## Appendix A. Born cross section and absence of backscattering for two-dimensional Dirac fermions

### A.1 Premises and conventions

A carrier moves in the $xy$ plane and is described by a two-component envelope function $\psi(\mathbf r)$ with the Hamiltonian

$$H=H_0+V(\mathbf r),\qquad H_0=-i\hbar v\,(s_x\partial_x+s_y\partial_y). \tag{A1}$$

Here $v>0$ is a constant velocity, and the Pauli matrices

$$s_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad s_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\qquad s_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}$$

act on the two components, called the pseudospin. We write $\mathbf s=(s_x,s_y)$. SI units are used, the electron charge is $-e$, and $h=2\pi\hbar$. The function $V$ is a potential energy, and its Fourier transform is

$$\tilde V(\mathbf q)=\int d^2r\,e^{-i\mathbf q\cdot\mathbf r}\,V(\mathbf r). \tag{A2}$$

The derivation rests on five premises.

- **P1.** The spectrum consists of $g$ identical cones, each described by $H_0$, with no gap and no terms of higher order in the wave vector. The carrier has the energy $E=\hbar vk>0$.
- **P2.** The potential of a scattering centre is static and real, is proportional to the unit matrix in pseudospin space, and does not connect different cones. This is what is meant here by a smooth scalar potential. It is integrable over the plane and decays faster than $r^{-2}$.
- **P3.** The centres are identical and circularly symmetric. They lie at random positions with an areal density $n_i$ that is independent of the carrier density. Their scattering rates add, and each is taken in the first Born approximation.
- **P4.** The carriers form a Fermi gas at zero temperature and obey the Boltzmann equation, linearised in the applied electric field.
- **P5.** A Coulomb centre is a point charge $+e$ in the plane of the carriers. The carriers form a sheet of zero thickness in a uniform medium of relative permittivity $\varepsilon$, and they screen the charge according to linear Thomas–Fermi theory.

Sections A.2 to A.4 use P1 and P2. Sections A.5 and A.6 add P3 and P4, and Section A.7 adds P5. By P2 a carrier stays in its cone, so the scattering problem is solved for a single cone.

### A.2 Free states and the Green function

Let $\mathbf n_\theta=(\cos\theta,\sin\theta)$. On a plane wave with wave vector $k\mathbf n_\theta$, the operator $H_0$ acts as the matrix $\hbar vk\,\mathbf s\cdot\mathbf n_\theta$, whose eigenvalues are $\pm\hbar vk$. The state of positive energy, normalised to unit probability density, is

$$\langle\mathbf r|\mathbf k\rangle=u_\theta\,e^{i\mathbf k\cdot\mathbf r},\qquad u_\theta=\frac1{\sqrt2}\begin{pmatrix}1\\e^{i\theta}\end{pmatrix},\qquad \mathbf k=k\mathbf n_\theta. \tag{A3}$$

Direct multiplication gives the projector on this spinor and its overlap with the spinor for motion along $x$:

$$u_\theta u_\theta^\dagger=\tfrac12\,(1+\mathbf s\cdot\mathbf n_\theta),\qquad u_\theta^\dagger u_0=\tfrac12\,(1+e^{-i\theta})=e^{-i\theta/2}\cos\frac\theta2. \tag{A4}$$

The wave equation $i\hbar\,\partial_t\psi=H\psi$ and its adjoint give $\partial_t(\psi^\dagger\psi)+\nabla\cdot\mathbf j=0$, with the probability current $\mathbf j=v\,\psi^\dagger\mathbf s\,\psi$. Since $u_\theta^\dagger\mathbf s\,u_\theta=\mathbf n_\theta$, the state (A3) carries the current $v\mathbf n_\theta$.

The outgoing Green operator is $G_0=(E+i0-H_0)^{-1}$. The matrices $s_x$ and $s_y$ anticommute and square to unity, so that

$$(E-H_0)(E+H_0)=\hbar^2v^2\,(k^2+\nabla^2).$$

The outgoing solution of the two-dimensional Helmholtz equation $(k^2+\nabla^2)\gamma=\delta(\mathbf r)$ is $\gamma=-\tfrac i4H_0^{(1)}(kr)$, where $H_m^{(1)}$ denotes the Hankel function of the first kind. The kernel of $G_0$ is therefore $(E+H_0)\gamma/(\hbar v)^2$. With $dH_0^{(1)}(z)/dz=-H_1^{(1)}(z)$ and $\mathbf r=r\mathbf n_\theta$, it becomes

$$G_0(\mathbf r)=-\frac{ik}{4\hbar v}\left[H_0^{(1)}(kr)+i\,\mathbf s\cdot\mathbf n_\theta\,H_1^{(1)}(kr)\right]. \tag{A5}$$

For $z\to\infty$ both $H_0^{(1)}(z)$ and $iH_1^{(1)}(z)$ approach $\sqrt{2/(\pi z)}\,e^{i(z-\pi/4)}$. The bracket in (A5) then becomes proportional to $1+\mathbf s\cdot\mathbf n_\theta$, which is twice the projector in (A4). Hence

$$G_0(\mathbf r)\simeq-\frac{e^{i\pi/4}}{\hbar v}\sqrt{\frac{k}{2\pi}}\;\frac{e^{ikr}}{\sqrt r}\;u_\theta u_\theta^\dagger\qquad(kr\to\infty). \tag{A6}$$

A wave that leaves the origin in the direction $\theta$ thus carries the spinor $u_\theta$, whatever the spinor of its source.

### A.3 Scattering amplitude and Born cross section

Let the incident wave travel along $x$, so that $\mathbf k=k\mathbf n_0$, and let the scattering angle lie in the range $0\le\theta<2\pi$. The scattering state obeys the Lippmann–Schwinger equation

$$\psi(\mathbf r)=u_0e^{ikx}+\int d^2r'\,G_0(\mathbf r-\mathbf r')\,V(\mathbf r')\,\psi(\mathbf r'). \tag{A7}$$

The transition operator $T$ is defined by $V|\psi\rangle=T|\mathbf k\rangle$. By (A7) it satisfies $T=V+VG_0T$. The solution of this equation, and the terms of the Born series $\sum_mT_m$ obtained by iterating it, are

$$T=V+V\,(E+i0-H)^{-1}\,V,\qquad T_m=V\,(G_0V)^{m-1}. \tag{A8}$$

Far from the centre, $k|\mathbf r-\mathbf r'|\simeq kr-\mathbf k'\cdot\mathbf r'$ with $\mathbf k'=k\mathbf n_\theta$, and the direction of $\mathbf r-\mathbf r'$ tends to $\mathbf n_\theta$. Inserting (A6) in (A7) gives

$$\psi(\mathbf r)\simeq u_0e^{ikx}+f(\theta)\,u_\theta\,\frac{e^{ikr}}{\sqrt r},\qquad f(\theta)=-\frac{e^{i\pi/4}}{\hbar v}\sqrt{\frac k{2\pi}}\;\langle\mathbf k'|T|\mathbf k\rangle. \tag{A9}$$

The scattered wave carries the radial current $v|f|^2/r$, so the flux through the arc $r\,d\theta$ is $v|f|^2d\theta$. Division by the incident current $v$ defines the differential cross section, which in two dimensions is a length:

$$\frac{d\sigma}{d\theta}=|f(\theta)|^2=\frac{k}{2\pi\hbar^2v^2}\,\bigl|\langle\mathbf k'|T|\mathbf k\rangle\bigr|^2. \tag{A10}$$

The first Born approximation replaces $T$ by $T_1=V$. Because $V$ is a scalar, its matrix element is the product of a spatial integral and the overlap (A4):

$$\langle\mathbf k'|V|\mathbf k\rangle=\tilde V(\mathbf q)\,e^{-i\theta/2}\cos\frac\theta2,\qquad\mathbf q=\mathbf k'-\mathbf k.$$

The two wave vectors have equal length, so $q^2=2k^2(1-\cos\theta)$. The Born cross section is therefore

$$\boxed{\;\frac{d\sigma}{d\theta}=\frac{k\,|\tilde V(\mathbf q)|^2}{2\pi\hbar^2v^2}\,\cos^2\frac\theta2,\qquad q=2k\sin\frac\theta2\;} \tag{A11}$$

It vanishes at $\theta=\pi$ because the spinors $u_0$ and $u_\pi$ are orthogonal and a scalar potential does not rotate the pseudospin.

### A.4 Absence of backscattering to all orders

From second order on, the propagator (A5) rotates the pseudospin between successive interactions, so the orthogonality of $u_0$ and $u_\pi$ has to be supplemented by a symmetry. Define the pseudo-time-reversal operator

$$\Theta=is_yK,\qquad is_y=\begin{pmatrix}0&1\\-1&0\end{pmatrix}, \tag{A12}$$

where $K$ is complex conjugation in the position representation. The prefix "pseudo" indicates that $\Theta$ acts within one cone, whatever physical time reversal does to the cone label. Four properties of $\Theta$ are needed.

**(i) Antiunitarity.** The operator is the product of a unitary matrix and $K$, so $\langle\Theta a|\Theta b\rangle=\langle b|a\rangle$ for any two states. Since $is_y$ is real, $\Theta^2=(is_y)^2=-1$.

**(ii) Invariance of the Hamiltonian.** Conjugation reverses $s_y$ and leaves $s_x$ and $s_z$ unchanged. The subsequent transformation with $is_y$ reverses $s_x$ and $s_z$ and leaves $s_y$ unchanged. Thus $\Theta$ reverses all three Pauli matrices. It also reverses $-i\nabla$, and so it commutes with $H_0$. By P2 it commutes with $V$, and hence with $H$.

**(iii) Action on the transition operator.** Being antilinear, $\Theta$ turns $E+i0$ into $E-i0$. Together with (ii) this gives $\Theta G_0\Theta^{-1}=G_0^\dagger$, and the same relation holds for the resolvent of $H$. Each product in (A8) reads the same in both directions, so

$$\Theta T_m\Theta^{-1}=T_m^\dagger,\qquad\Theta T\Theta^{-1}=T^\dagger. \tag{A13}$$

**(iv) Action on plane waves.** From (A3) and (A12), $is_yu_\theta^*=e^{-i\theta}u_{\theta+\pi}$, while $K$ reverses the wave vector. For the incident state, which has $\theta=0$, this gives $\Theta|\mathbf k\rangle=|{-\mathbf k}\rangle$. The backscattered state is the image of the incident state under $\Theta$.

Now apply (i) with $a=T\mathbf k$ and $b=\Theta\mathbf k$, then use (A13) and $\Theta^2=-1$, and finally move $T^\dagger$ across the scalar product:

$$\langle\Theta\mathbf k|T\mathbf k\rangle=\langle\Theta T\mathbf k|\Theta^2\mathbf k\rangle=-\langle T^\dagger\Theta\mathbf k|\mathbf k\rangle=-\langle\Theta\mathbf k|T\mathbf k\rangle.$$

A number equal to its own negative is zero. By (iv) and (A9),

$$\boxed{\;\langle-\mathbf k|T|\mathbf k\rangle=0,\qquad f(\pi)=0\;} \tag{A14}$$

The same three steps apply to each $T_m$, so the backward amplitude vanishes order by order. The proof for $T$ itself uses the resolvent form in (A8) and does not require the Born series to converge. Circular symmetry was not used either, so (A14) holds for any arrangement of centres whose total potential satisfies P2.

At second order the cancellation can be displayed explicitly. In the momentum representation,

$$\langle-\mathbf k|T_2|\mathbf k\rangle=\int\frac{d^2p}{(2\pi)^2}\,\tilde V(-\mathbf k-\mathbf p)\,\tilde V(\mathbf p-\mathbf k)\,\frac{u_\pi^\dagger\,(E+\hbar v\,\mathbf s\cdot\mathbf p)\,u_0}{(E+i0)^2-\hbar^2v^2p^2}.$$

The term with $E$ in the numerator vanishes by orthogonality. The remaining term is odd in $\mathbf p$, whereas the denominator and the product of the two potentials are even. The sequence $\mathbf k\to\mathbf p\to-\mathbf k$ therefore cancels against its reversed partner $\mathbf k\to-\mathbf p\to-\mathbf k$.

The absence of a gap in P1 is needed for this result. A mass term $\Delta s_z$ is odd under $\Theta$ and violates (ii). With it, the energy is $E=(\Delta^2+\hbar^2v^2k^2)^{1/2}$, and the spinor has the components $\cos(\beta/2)$ and $e^{i\theta}\sin(\beta/2)$, where $\cos\beta=\Delta/E$. The overlap of the spinors for opposite directions is then $\cos^2(\beta/2)-\sin^2(\beta/2)=\Delta/E$. The backward matrix element at first order becomes $\tilde V(-2\mathbf k)\,\Delta/E$, which is nonzero whenever both $\Delta$ and $\tilde V(-2\mathbf k)$ are.

### A.5 Relaxation times and conductivity

By P3 a carrier is scattered into the interval $d\theta$ at the rate $n_iv\,(d\sigma/d\theta)\,d\theta$. For a circularly symmetric centre $\tilde V$ is a function of $q=|\mathbf q|$, and this rate is the same for the angles $\theta$ and $2\pi-\theta$. The quantum lifetime $\tau_q$ is the inverse of the total rate. The transport time $\tau_{\rm tr}$ is defined with the additional weight $1-\cos\theta$:

$$\frac1{\tau_q}=n_iv\,\sigma_{\rm tot},\qquad\sigma_{\rm tot}=\int_0^{2\pi}\frac{d\sigma}{d\theta}\,d\theta, \tag{A15}$$

$$\frac1{\tau_{\rm tr}}=n_iv\,\sigma_{\rm tr},\qquad\sigma_{\rm tr}=\int_0^{2\pi}(1-\cos\theta)\,\frac{d\sigma}{d\theta}\,d\theta. \tag{A16}$$

To connect $\tau_{\rm tr}$ with the conductivity, apply a field $\mathcal E$ along $x$ and write the occupation of a state moving in the direction $\chi$ as $F_0(E)+\delta F(E,\chi)$, where $F_0$ is the Fermi function. The rates of a transition and of its reverse are equal, so the Pauli blocking factors cancel in the collision term. With $\hbar\dot{\mathbf k}=-e\mathcal E\,\mathbf n_0$, the linearised Boltzmann equation reads

$$-e\mathcal Ev\cos\chi\,\frac{dF_0}{dE}=n_iv\int_0^{2\pi}d\theta\,\frac{d\sigma}{d\theta}\,\bigl[\delta F(E,\chi+\theta)-\delta F(E,\chi)\bigr].$$

Try $\delta F\propto\cos\chi$. In the expansion $\cos(\chi+\theta)=\cos\chi\cos\theta-\sin\chi\sin\theta$, the term with $\sin\theta$ integrates to zero by the symmetry of the rate. The right-hand side reduces to $-\delta F/\tau_{\rm tr}$, and the equation is solved by

$$\delta F=e\mathcal Ev\,\tau_{\rm tr}\cos\chi\,\frac{dF_0}{dE}.$$

Counting the states of $g$ cones up to the Fermi wave number $k_F$ gives the carrier density $n$. Its derivative with respect to $E_F=\hbar vk_F$ is the density of states per unit area at the Fermi level:

$$n=\frac{gk_F^2}{4\pi},\qquad D=\frac{dn}{dE_F}=\frac{gk_F}{2\pi\hbar v}. \tag{A17}$$

The electric current density along $x$ is $-eg\int d^2k\,(2\pi)^{-2}\,v\cos\chi\;\delta F$. At zero temperature $-dF_0/dE=\delta(E-E_F)$, and the angular average of $\cos^2\chi$ is $1/2$. The sheet conductivity is therefore

$$\sigma_{\rm dc}=\tfrac12\,e^2v^2D\,\tau_{\rm tr}=\frac{e^2}h\,\frac{g\,k_F}{2\,n_i\,\sigma_{\rm tr}}, \tag{A18}$$

with $\tau_{\rm tr}$ and $\sigma_{\rm tr}$ evaluated at $k=k_F$.

### A.6 Potential independent of the momentum transfer

Let $\tilde V(q)=\tilde V_0$ throughout the interval $0\le q\le2k_F$. By (A2), this is the limit $k_Fa\to0$ of a potential confined to a radius $a$, taken at a fixed value of its integral $\tilde V_0$. Since $\cos^2(\theta/2)=(1+\cos\theta)/2$, the two angular integrals are

$$\int_0^{2\pi}\cos^2\frac\theta2\,d\theta=\pi,\qquad\int_0^{2\pi}(1-\cos\theta)\cos^2\frac\theta2\,d\theta=\frac12\int_0^{2\pi}\sin^2\theta\,d\theta=\frac\pi2.$$

Equations (A11), (A15) and (A16) then give

$$\frac1{\tau_q}=\frac{n_ik_F\tilde V_0^2}{2\hbar^2v},\qquad\frac1{\tau_{\rm tr}}=\frac{n_ik_F\tilde V_0^2}{4\hbar^2v},\qquad\boxed{\;\tau_{\rm tr}=2\tau_q\;} \tag{A19}$$

The factor 2 comes from the spinor overlap: without the factor $\cos^2(\theta/2)$, both integrals would equal $2\pi$. Insertion in (A18) yields

$$\sigma_{\rm dc}=\frac{e^2}h\,\frac{2g\,\hbar^2v^2}{n_i\tilde V_0^2}. \tag{A20}$$

This conductivity is independent of the carrier density, because the density of states and the scattering rate are both proportional to $k_F$.

### A.7 Screened Coulomb centres

Define the dimensionless coupling constant

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\varepsilon\,\hbar v}. \tag{A21}$$

The bare potential energy of an electron near the centre of P5 is $-\alpha\hbar v/r$. The two-dimensional transform of $1/r$ is $2\pi/q$, so the bare transform is $-2\pi\alpha\hbar v/q$. In linear Thomas–Fermi theory the total potential energy $V$ changes the electron density by $\delta n=-DV$. This change contributes its own repulsive potential, and self-consistency requires

$$\tilde V(q)=-\frac{2\pi\alpha\hbar v}q-\frac{2\pi\alpha\hbar v}q\,D\,\tilde V(q).$$

Solving for $\tilde V$ and using (A17) gives

$$\tilde V(q)=-\frac{2\pi\alpha\hbar v}{q+q_s},\qquad q_s=2\pi\alpha\hbar vD=g\alpha k_F. \tag{A22}$$

This transform is finite at $q=0$, and its term linear in $q$ corresponds to a tail proportional to $r^{-3}$, as P2 requires. The screening wave number is proportional to $k_F$, so the ratio

$$\lambda=\frac{q_s}{2k_F}=\frac{g\alpha}2$$

is independent of the carrier density. On the Fermi circle, (A11) becomes

$$\frac{d\sigma}{d\theta}=\frac{\pi\alpha^2}{2k_F}\,\frac{\cos^2(\theta/2)}{[\sin(\theta/2)+\lambda]^2}. \tag{A23}$$

Put $\varphi=\theta/2$, so that $1-\cos\theta=2\sin^2\varphi$. The integrands are symmetric about $\theta=\pi$, and each integral over $\theta$ is four times an integral over $0\le\varphi\le\pi/2$:

$$\sigma_{\rm tot}=\frac{2\pi\alpha^2}{k_F}\,I_q(\lambda),\qquad\sigma_{\rm tr}=\frac{2\pi\alpha^2}{k_F}\,I_{\rm tr}(\lambda), \tag{A24}$$

$$I_q=\int_0^{\pi/2}\frac{\cos^2\varphi\;d\varphi}{(\sin\varphi+\lambda)^2},\qquad I_{\rm tr}=\int_0^{\pi/2}\frac{2\sin^2\varphi\cos^2\varphi\;d\varphi}{(\sin\varphi+\lambda)^2}.$$

Both reduce to one elementary integral, which the substitution $t=\tan(\varphi/2)$ makes rational:

$$L(\lambda)=\int_0^{\pi/2}\frac{d\varphi}{\sin\varphi+\lambda}=\int_0^1\frac{2\,dt}{\lambda t^2+2t+\lambda}=\frac{\operatorname{arcosh}(1/\lambda)}{\sqrt{1-\lambda^2}}\qquad(\lambda<1). \tag{A25}$$

For $\lambda>1$ the result is $L=\arccos(1/\lambda)/\sqrt{\lambda^2-1}$, and $L(1)=1$.

The factor $\cos\varphi/(\sin\varphi+\lambda)^2$ is the derivative of $-1/(\sin\varphi+\lambda)$. One integration by parts therefore gives

$$I_q=\frac1\lambda-\int_0^{\pi/2}\frac{\sin\varphi\;d\varphi}{\sin\varphi+\lambda}=\frac1\lambda-\frac\pi2+\lambda L. \tag{A26}$$

In $I_{\rm tr}$ the boundary term vanishes. With $y=\sin\varphi$, the derivative of $\sin^2\varphi\cos\varphi$ is $2y-3y^3$, so $I_{\rm tr}$ is twice the integral over $\varphi$ of

$$\frac{2y-3y^3}{y+\lambda}=-3y^2+3\lambda y+2-3\lambda^2+\frac{\lambda(3\lambda^2-2)}{y+\lambda}.$$

The integrals of $y^2$, $y$ and $1$ over $0\le\varphi\le\pi/2$ are $\pi/4$, $1$ and $\pi/2$. Hence

$$I_{\rm tr}=\frac\pi2+6\lambda-3\pi\lambda^2+2\lambda\,(3\lambda^2-2)\,L. \tag{A27}$$

Inserting (A24) in (A18) and eliminating $k_F^2$ with (A17) gives the conductivity and the mobility $\mu=\sigma_{\rm dc}/(ne)$:

$$\boxed{\;\sigma_{\rm dc}=\frac{e^2}h\,\frac{n}{n_i}\,\frac1{\alpha^2I_{\rm tr}(\lambda)}\;}\qquad\mu=\frac{e}{h\,n_i\,\alpha^2I_{\rm tr}(\lambda)}. \tag{A28}$$

Neither $\alpha$ nor $\lambda$ contains $n$. The conductivity is therefore linear in the carrier density, and the mobility is constant.

The linearity relies on the position of the charges in P5. For centres at a distance $d$ from the plane, the bare transform, and with it (A22), is multiplied by $e^{-qd}$. The integrand of $I_{\rm tr}$ then acquires the factor $\exp(-4k_Fd\sin\varphi)$, which decreases with $k_F$, so the mobility rises with the density.

For centres in the plane, the ratio of the two times is also independent of the density:

$$\frac{\tau_{\rm tr}}{\tau_q}=\frac{I_q(\lambda)}{I_{\rm tr}(\lambda)}>2. \tag{A29}$$

To prove the inequality, let $w(\varphi)=(\sin\varphi+\lambda)^{-2}$. The function $\cos^2\varphi\,(1-4\sin^2\varphi)$ has zero integral over $0\le\varphi\le\pi/2$, so a constant may be subtracted from $w$:

$$I_q-2I_{\rm tr}=\int_0^{\pi/2}\cos^2\varphi\,(1-4\sin^2\varphi)\,\bigl[w(\varphi)-w(\pi/6)\bigr]\,d\varphi.$$

The last two factors both change from positive to negative at $\varphi=\pi/6$, and the integral is positive. For $\lambda\to\infty$, $I_q\simeq\pi/(4\lambda^2)$ and $I_{\rm tr}\simeq\pi/(8\lambda^2)$. The ratio then tends to 2, in agreement with (A19), because (A22) becomes independent of $q$ for $q\le2k_F$.

The inequality (A29) is illustrated in the figure, which shows $\tau_{\rm tr}/\tau_q$ against $\lambda$, the only parameter on which it depends. Weak screening favours small-angle scattering, which shortens $\tau_q$ far more than $\tau_{\rm tr}$, while with stronger screening the ratio falls towards the value 2 of (A19) from above. The vertical line marks the model HgTe well of Section A.8, for which $\lambda$ = 0.208 and the ratio is 5.99.

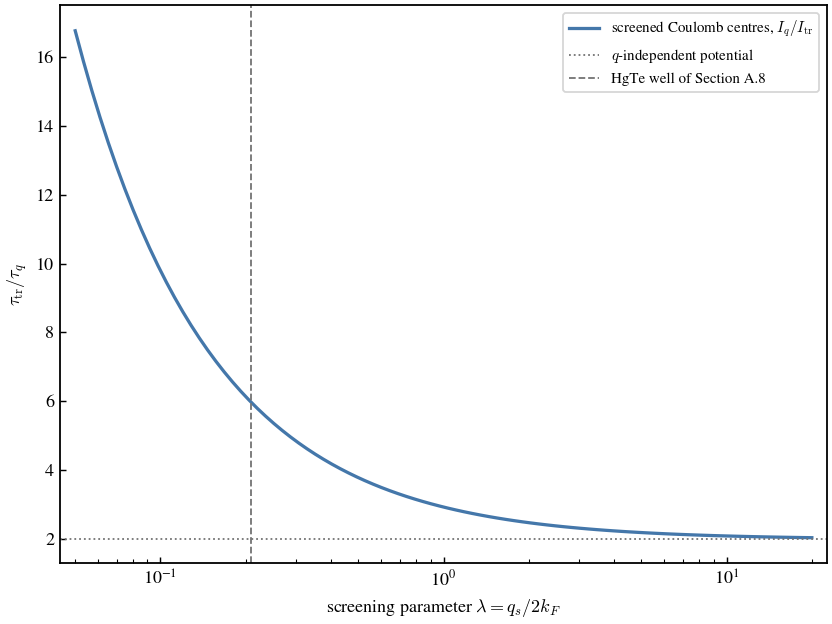

### A.8 Numerical illustration: a HgTe well at the critical thickness

Consider a HgTe quantum well at the critical thickness of 6.3 nm, the thickness at which its subband gap closes. We model it by P1 to P5, with an assumed number of cones $g$ = 2 and an assumed velocity $v$ = 5 × 10⁵ m/s. The thickness enters the model through the condition $\Delta=0$. The static dielectric constant of bulk HgTe is 21 (compiled value, Zhu 2018), and the model assigns this value to the whole medium around the sheet. The electron density is $n$ = 10¹¹ cm⁻², and the Coulomb centres have an assumed density $n_i$ = 2 × 10¹⁰ cm⁻². All the results below are those of this model.

Equation (A17) gives $k_F$ = 0.0793 nm⁻¹ and $E_F$ = 26.1 meV. The coupling constant (A21) is $\alpha$ = 0.208. The screening wave number is $q_s$ = 0.0330 nm⁻¹, and $\lambda$ = 0.208. The cross section (A23) takes the following values.

| $\theta$ | $d\sigma/d\theta$ (nm per radian) |
|---|---|
| $0$ | 19.8 |
| $\pi/6$ | 3.68 |
| $\pi/3$ | 1.29 |
| $\pi/2$ | 0.513 |
| $2\pi/3$ | 0.186 |
| $5\pi/6$ | 0.0418 |
| $\pi$ | 0 |

The first six entries are first-order results, while the last holds to all orders by (A14).

Equations (A25) to (A27) give $L$ = 2.30, $I_q$ = 3.71 and $I_{\rm tr}$ = 0.619. The integrated cross sections (A24) are $\sigma_{\rm tot}$ = 12.8 nm and $\sigma_{\rm tr}$ = 2.13 nm. From (A15) and (A16), the quantum lifetime is $\tau_q$ = 0.784 ps and the transport time is $\tau_{\rm tr}$ = 4.70 ps. Their ratio is 5.99, larger than the value 2 of a $q$-independent potential, as (A29) requires. The transport mean free path $v\tau_{\rm tr}$ is 2.35 μm.

Finally, (A28) gives a sheet conductivity of 37.2 $(n/n_i)\,e^2/h$. At the chosen densities this is 186 $e^2/h$, and the density-independent mobility is 4.50 × 10⁵ cm²/(V s).